# Peak temperature in avalanche and the cube-root UIS scaling

In unclamped inductive switching (UIS), a MOSFET is turned off while an inductor carries current. The inductor drives the device into avalanche, and its stored energy becomes heat in the chip. This page derives the peak temperature of that pulse, and from it the largest current and energy that keep the peak at or below a fixed failure temperature.

## Premises and notation

1. **Chip.** The silicon is a half-space $x\ge 0$ with constant thermal conductivity $k$ and constant heat capacity per volume $\rho c$. The diffusivity is $D=k/(\rho c)$.
2. **Heat source.** The power $P(t)$ is released at the plane $x=0$, uniformly over the active area $A$. Heat flows along $x$, and none leaves through the surface.
3. **Start.** At $t=0$ avalanche begins, and the silicon is at the uniform temperature $T_0$.
4. **Circuit.** During avalanche the supply is disconnected, the inductance $L$ is constant, resistances are zero, and the drain-source voltage stays at the constant value $V_{BR}$.
5. **Failure.** The device fails when its surface temperature exceeds $T_f$, which does not depend on $L$.

$\Delta T(t)$ is the surface temperature rise above $T_0$. $I_0$ is the current at the start of avalanche. $I_{av}$ and $E_{av}$ are the starting current and the dissipated energy of the pulse whose peak just reaches $T_f$.

## Step 1: the thermal impedance

Release an energy $Q$ per area at the surface at time zero. The resulting temperature rise is

$$
g(x,t)=\frac{Q}{\rho c\sqrt{\pi D t}}\,e^{-x^2/(4Dt)} .
$$

It meets every requirement:

- It satisfies the heat equation $\partial g/\partial t=D\,\partial^2 g/\partial x^2$.
- Its slope vanishes at $x=0$, so no heat leaves through the surface.
- Its heat content $\int_0^\infty \rho c\,g\,dx$ equals $Q$ at all $t>0$.
- As $t\to0$ the heat is concentrated at $x=0$.

At the surface, $\rho c\sqrt{D}=\sqrt{k\rho c}$ gives $g(0,t)=Q/\sqrt{\pi k\rho c\,t}$. One joule released over the area $A$ corresponds to $Q=1\,\mathrm{J}/A$, so the surface rise per unit energy after a delay $s$ is

$$
h(s)=\frac{1}{A\sqrt{\pi k\rho c\,s}} .
$$

The thermal impedance $Z_{th}(t)$ is the rise per watt of constant power switched on at $t=0$. The heat equation is linear, so the contributions add:

$$
Z_{th}(t)=\int_0^t h(s)\,ds=K\sqrt t,\qquad K=\frac{2}{A\sqrt{\pi k\rho c}} .
$$

In terms of $K$, the impulse response is $h(s)=K/(2\sqrt s)$.

The same kernel limits the heating at a depth $d$. There, each contribution of delay $s$ is smaller than at the surface by the factor $e^{-d^2/(4Ds)}$. Since $s\le t$ and $P\ge0$,

$$
\Delta T(d,t)\le e^{-d^2/(4Dt)}\,\Delta T(t).
$$

## Step 2: the power pulse

With the current counted positive into the drain, the loop equation is $L\,dI/dt=-V_{BR}$. The current therefore falls linearly and reaches zero at

$$
t_{av}=\frac{L I_0}{V_{BR}} .
$$

The power falls in the same way:

$$
P(t)=P_0\left(1-\frac{t}{t_{av}}\right),\qquad P_0=V_{BR}I_0,\qquad 0\le t\le t_{av}.
$$

The area of this triangle is the dissipated energy,

$$
E=\tfrac12 P_0t_{av}=\tfrac12 L I_0^2 ,
$$

which is the energy initially stored in the inductor.

## Step 3: the temperature during the pulse

Superposing the impulse responses gives, for $0\le t\le t_{av}$,

$$
\Delta T(t)=\int_0^t P(t-s)\,\frac{K}{2\sqrt s}\,ds
=\frac{KP_0}{2}\int_0^t\left[\left(1-\frac{t}{t_{av}}\right)s^{-1/2}+\frac{s^{1/2}}{t_{av}}\right]ds .
$$

The two integrals are $2t^{1/2}$ and $\tfrac23t^{3/2}$. Hence

$$
\Delta T(t)=KP_0\left[\sqrt t\left(1-\frac{t}{t_{av}}\right)+\frac{t^{3/2}}{3t_{av}}\right]
=KP_0\left[\sqrt t-\frac{2}{3}\frac{t^{3/2}}{t_{av}}\right].
$$

With $u=t/t_{av}$ this becomes

$$
\Delta T=KP_0\sqrt{t_{av}}\;f(u),\qquad f(u)=\sqrt u-\tfrac23u^{3/2}.
$$

## Step 4: the peak

The derivative is

$$
f'(u)=\frac{1-2u}{2\sqrt u}.
$$

It is positive for $0<u<\tfrac12$ and negative for $\tfrac12<u\le1$. The maximum within the pulse is therefore at $u=\tfrac12$. After $t_{av}$ no power is added, and every earlier contribution decreases as its delay grows, because $h(s)$ is a decreasing function. The surface then keeps cooling, so the maximum at $u=\tfrac12$ is also the maximum over all times.

Its height follows from

$$
f\!\left(\tfrac12\right)=\frac{1}{\sqrt2}\left(1-\frac13\right)=\frac{\sqrt2}{3}.
$$

The result is

$$
\boxed{\;t_{peak}=\frac{t_{av}}{2},\qquad \Delta T_{peak}=\frac{\sqrt2}{3}\,K P_0\sqrt{t_{av}}\;}
$$

The surface is hottest halfway through the pulse, when the power has dropped to $P_0/2$. From then on, the spreading of heat into the silicon outweighs the remaining power.

The surface temperature climbs steeply at first, passes a broad maximum at $t_{av}/2$, and is still at 0.71 of its peak rise when the linearly falling power reaches zero. The curves show $\Delta T/\Delta T_{peak}$ and $P/P_0$ during the pulse against $t/t_{av}$. In this scaled form they are the same for all values of $K$, $V_{BR}$, $L$ and $I_0$.

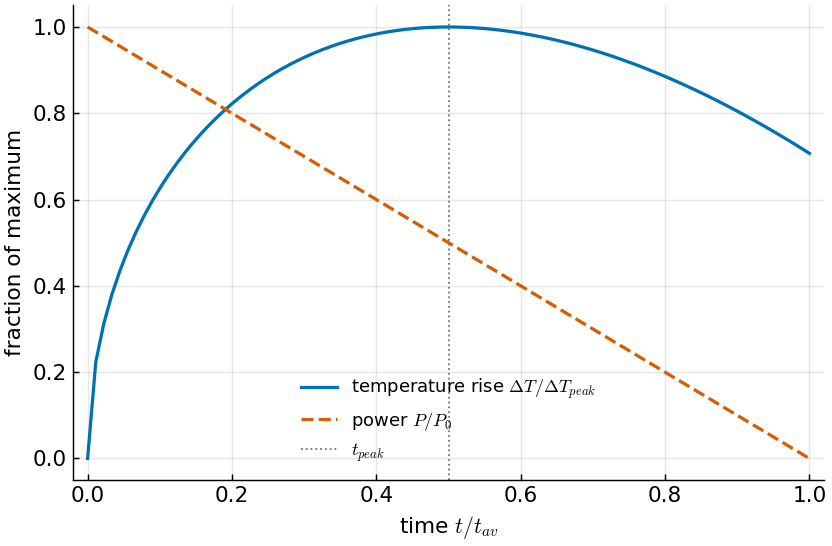

## Step 5: the cube-root laws

Insert $P_0=V_{BR}I_0$ and $t_{av}=LI_0/V_{BR}$:

$$
\Delta T_{peak}=\frac{\sqrt2}{3}\,K\sqrt{V_{BR}L}\;I_0^{3/2}.
$$

One factor $I_0$ comes from the power, and the additional $I_0^{1/2}$ comes from the longer pulse. The rise increases with $I_0$, so there is one limiting current. Setting $\Delta T_{peak}=\Delta T_f=T_f-T_0$ and squaring gives

$$
I_{av}^3=\frac{9\,\Delta T_f^2}{2K^2V_{BR}L}
=\frac{9\pi A^2k\rho c\,\Delta T_f^2}{8V_{BR}L}.
$$

For a given device and fixed $T_0$ and $T_f$, everything except $L$ is constant. Therefore

$$
\boxed{\;I_{av}=\left(\frac{9\,\Delta T_f^2}{2K^2V_{BR}}\right)^{1/3}L^{-1/3}\;}
$$

The energy follows from $E_{av}=\tfrac12LI_{av}^2$, with the exponent $1-\tfrac23=\tfrac13$:

$$
\boxed{\;E_{av}=\frac12\left(\frac{9\,\Delta T_f^2}{2K^2V_{BR}}\right)^{2/3}L^{1/3}\;}
$$

The pulse length at the limit, $t_{av}=LI_{av}/V_{BR}$, grows as $L^{2/3}$.

Three consequences help when comparing avalanche ratings:

- **An energy rating needs its inductance.** The same device with the same $T_0$ and $T_f$ tolerates more energy at larger $L$, because the energy arrives over a longer time.
- **The product is fixed.** $E_{av}I_{av}=\tfrac12LI_{av}^3$ does not contain $L$, so one rated pair of values determines the whole curve.
- **Material data enter weakly.** $I_{av}$ varies as $(k\rho c)^{1/3}$. Halving $k$ multiplies the limiting current by $2^{-1/3}$, or 0.794.

## Numerical illustration: a silicon planar MOSFET starting hot

Take a silicon planar MOSFET rated at 200 V, with avalanche starting at $T_0=$ 150 °C. The conductivity is held at the compiled value for Si, $k=$ 130 W/(m K) (Ioffe Institute, temperature not stated), throughout the pulse. The remaining parameters are assumed for this model device:

- avalanche voltage $V_{BR}=$ 230 V
- active area $A=$ 10 mm²
- heat capacity per volume $\rho c=$ 2 × 10⁶ J/(m³ K)
- failure temperature $T_f=$ 350 °C
- chip thickness $d=$ 0.25 mm

The permitted rise is $\Delta T_f=$ 200 K, and Step 1 gives $K=$ 7.00 K W⁻¹ s⁻¹ᐟ². The laws of Step 5 are evaluated for an inductance of 0.1 mH and for one eighth of it:

| $L$ (mH) | $I_{av}$ (A) | $t_{av}$ (s) | $E_{av}$ (J) |
|---|---|---|---|
| 0.1 | 54.3 | 2.36 × 10⁻⁵ | 0.147 |
| 0.0125 | 109 | 5.90 × 10⁻⁶ | 0.0736 |

Reducing the inductance by a factor of 8 doubles the permitted current and halves the permitted energy, as the cube roots require.

For the larger inductance, the starting power is $P_0=$ 1.25 × 10⁴ W. The surface peaks at $t_{av}/2=$ 1.18 × 10⁻⁵ s, and inserting $P_0$ and $t_{av}$ into the peak formula returns the rise of 200 K. By the bound of Step 1, the half-space solution at the depth of the chip's back face rises by at most 0.0075 K during this pulse. For this model device, the limit at 0.1 mH is thus 54.3 A and 0.147 J from a 150 °C start.